# How SF₆ recovery in a cold trap responds to temperature, pressure and dilution

An exhaust line carries SF₆ in nitrogen through a cold trap, where the SF₆ freezes out. Starting from one operating point, we change one condition at a time: the trap temperature, the total pressure, the nitrogen flow, the SF₆ flow or the number of traps. **For each change, does the maximum recovery rise or fall, by how much, and what happens to the mass emitted?**

## Premises and the recovery limit

The feed carries molar flows $\dot n_0$ of SF₆ and $\dot n_c$ of nitrogen, so its SF₆ mole fraction is $y_0=\dot n_0/(\dot n_0+\dot n_c)$. The model rests on four premises:

- The flows are steady, and the gas is an ideal mixture at a uniform total pressure $P$.
- Nitrogen neither condenses nor dissolves in the solid.
- SF₆ deposits as a pure solid that stays in the trap. The volume of the solid is set to zero, so its saturation pressure $p_s$ does not depend on $P$.
- The coldest surface has temperature $T$, and the sublimation enthalpy $\Delta H$ is positive and constant.

With these premises the Clausius–Clapeyron equation reads $d\ln p_s/dT=\Delta H/(R_gT^2)$, where $R_g$ is the gas constant. Integration from a reference point $(T_r,p_r)$ gives

$$p_s(T)=p_r\exp\left[-\frac{\Delta H}{R_g}\left(\frac1T-\frac1{T_r}\right)\right].\tag{1}$$

The solid grows where the SF₆ partial pressure exceeds the saturation pressure. Since $p_s$ rises with temperature, the coldest surface sets the lowest partial pressure that deposition can produce. If $y_0P\le p_s(T)$, nothing condenses and the recovery is zero.

If $y_0P>p_s$, the best outcome is an outlet gas in equilibrium with the solid, with SF₆ mole fraction $p_s/P$. All the nitrogen leaves, at partial pressure $P-p_s$. Molar flows in an ideal mixture are in the ratio of the partial pressures, so the smallest escaping SF₆ flow is

$$\dot n_e=\dot n_c\,\frac{p_s}{P-p_s}.\tag{2}$$

Define the loss fraction $L=\dot n_e/\dot n_0$ and the maximum recovery $R=1-L$. With $\dot n_c/\dot n_0=(1-y_0)/y_0$,

$$R=1-\frac{1-y_0}{y_0}\,\frac{p_s}{P-p_s},\qquad y_0P>p_s.\tag{3}$$

At $y_0P=p_s$ this expression gives $R=0$, so it joins the regime without condensation continuously.

## The operating point

We describe the solid by assumed round parameters: $\Delta H$ = 24 kJ/mol, and $p_r$ = 100 kPa at $T_r$ = 210 K. All numerical results below belong to this model solid and are not measured properties of SF₆.

The trap runs at $T$ = 140 K and $P$ = 100 kPa. It receives 0.5 mmol/s of SF₆ and 50 mmol/s of nitrogen, so $y_0$ = 0.990 %. With a molecular mass of 146 amu, the SF₆ feed is 73.0 mg/s.

Equation (1) gives $p_s$ = 104 Pa, below the feed partial pressure of 990 Pa, so solid forms. The base loss fraction is $L_0$ = 0.104, the maximum recovery is 89.6 %, and the emission is 7.57 mg/s.

## Predictions by reasoning

Equation (2) says that each mole of nitrogen carries away an amount of SF₆ fixed by $p_s/P$. A change can therefore act on the emission through the nitrogen flow or through this ratio. We reason with $L$, because it is a product of factors, and then obtain the change in recovery as $\Delta R=-\Delta L$.

**1. Cool or warm the trap by 10 K.** Cooling lowers $p_s$, so each mole of nitrogen carries less SF₆ and the recovery rises. Warming does the reverse. Differentiating the logarithm of $L$ gives the size:

$$s=\frac{\partial\ln L}{\partial T}=\frac{P}{P-p_s}\,\frac{\Delta H}{R_gT^2}.\tag{4}$$

At the operating point $s$ = 0.147 per kelvin. Holding $s$ constant over the step $\Delta T$ predicts that the loss changes by a factor $e^{s\Delta T}$ = 4.37, downward on cooling and upward on warming. Because $1/T$ changes more for a step down than for an equal step up, we expect a larger factor on cooling and a smaller one on warming.

**2. Change the total pressure.** Compression leaves $p_s$ unchanged and lowers the outlet fraction $p_s/P$, so the recovery rises. Doubling the pressure gives

$$\frac{L(2P)}{L(P)}=\frac{P-p_s}{2P-p_s}<\frac12.\tag{5}$$

Here $p_s/P$ is 0.00104, so the loss should fall to just under half. Lowering the pressure reduces the recovery, which reaches zero at $P=p_s/y_0$ = 10.5 kPa. A trap at 5 kPa should therefore collect nothing.

**3. Add purge nitrogen at fixed SF₆ flow.** The outlet remains saturated, but more gas leaves. Multiplying the nitrogen flow by $k$ multiplies both the emission and the loss fraction by $k$, so the recovery falls linearly:

$$R=1-kL_0,\qquad k<1/L_0.\tag{6}$$

Doubling the nitrogen should double the emission. Condensation stops at $k=1/L_0$ = 9.65, so with 20 times the nitrogen the whole SF₆ feed should escape.

**4. Halve the SF₆ flow at fixed nitrogen flow.** The SF₆ feed does not appear in equation (2). While solid still forms, the emission stays the same. It is now twice as large a share of the feed, so $L$ doubles and the recovery falls.

**5. Add a second trap at the same temperature and pressure.** Gas leaving an equilibrium trap has an SF₆ partial pressure of $p_s$. It enters the second trap at the threshold of condensation, so nothing more deposits and the limit is unchanged.

## The calculation

Each row changes one condition from the operating point. The values follow from equations (1) to (3), with $L=1$ where $y_0P\le p_s$.

| Change | $L/L_0$ | $R$ (%) | Emission (mg/s) |
|---|---|---|---|
| None | 1 | 89.6 | 7.57 |
| Cool to 130 K | 0.205 | 97.9 | 1.55 |
| Warm to 150 K | 3.97 | 58.9 | 30.0 |
| Double the pressure | 0.4997 | 94.8 | 3.78 |
| Lower the pressure to 5 kPa | 9.65 | 0 | 73.0 |
| Double the nitrogen | 2 | 79.3 | 15.1 |
| Multiply the nitrogen by 20 | 9.65 | 0 | 73.0 |
| Halve the SF₆ | 2 | 79.3 | 7.57 |
| Add a second trap | 1 | 89.6 | 7.57 |

Cooling divides the loss by 4.89, and warming multiplies it by 3.97. These factors lie on either side of the estimate 4.37, as predicted. In recovery the asymmetry is reversed: cooling gains 8.2 percentage points, whereas warming costs 30.7. Further warming ends the recovery when $p_s=y_0P$, which equation (1) places at 157.2 K.

Doubling the nitrogen and halving the SF₆ give the same $y_0$ and hence the same recovery, yet their emissions differ by a factor of two. Both leave the outlet mole fraction at 0.104 %. For emission accounting, neither the recovery percentage nor the outlet concentration fixes the emitted mass without a flow to go with it. An inventory that applied the base recovery to the halved SF₆ feed would report 3.78 mg/s, half the smallest emission the model allows.

## Offsetting a dilution

Suppose the nitrogen flow must rise by a factor $k$. By equation (2), the original emission and recovery are restored if $p_s/(P-p_s)$ falls by the same factor. At fixed temperature this requires the pressure

$$P'=p_s+k\,(P-p_s).\tag{7}$$

Since $p_s/(P-p_s)$ is a function of the ratio $p_s/P$, we can instead keep the pressure at $P$ and divide $p_s$ by $P'/P$. Equation (1) then gives the required temperature:

$$\frac1{T'}=\frac1T+\frac{R_g}{\Delta H}\ln\frac{P'}{P}.\tag{8}$$

For doubled nitrogen, the trap needs either 199.9 kPa or cooling by 4.6 K. For 20 times the nitrogen, it needs either 2.00 MPa or cooling by 17.8 K. The compensating pressure grows linearly with the dilution factor, while the compensating increase in $1/T$ grows as the logarithm of that pressure.

Compared with the base case, extra nitrogen multiplies the loss fraction by $k$ and doubled pressure roughly halves it, as long as solid forms. The curves show $L$ against the trap temperature for 0.5 mmol/s of SF₆ and, unless doubled, $P$ = 100 kPa; each levels off at $L=1$, where condensation stops. The base curve has the loss $L_0$ at 140 K, and the diluted curves return to it at 135.4 K for doubled nitrogen and at 122.2 K for 20 times the nitrogen.

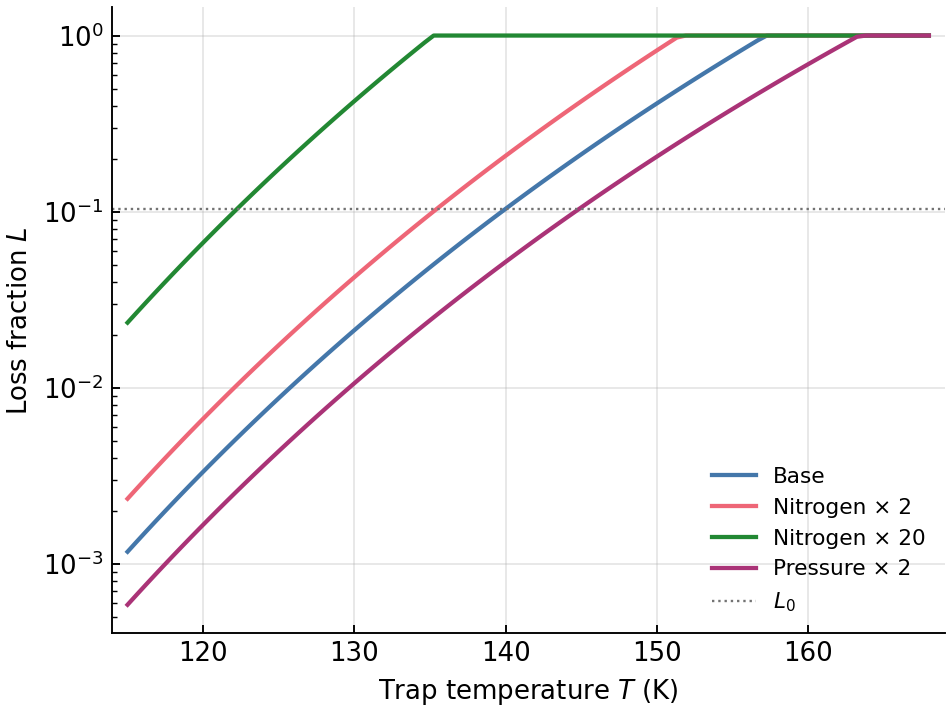

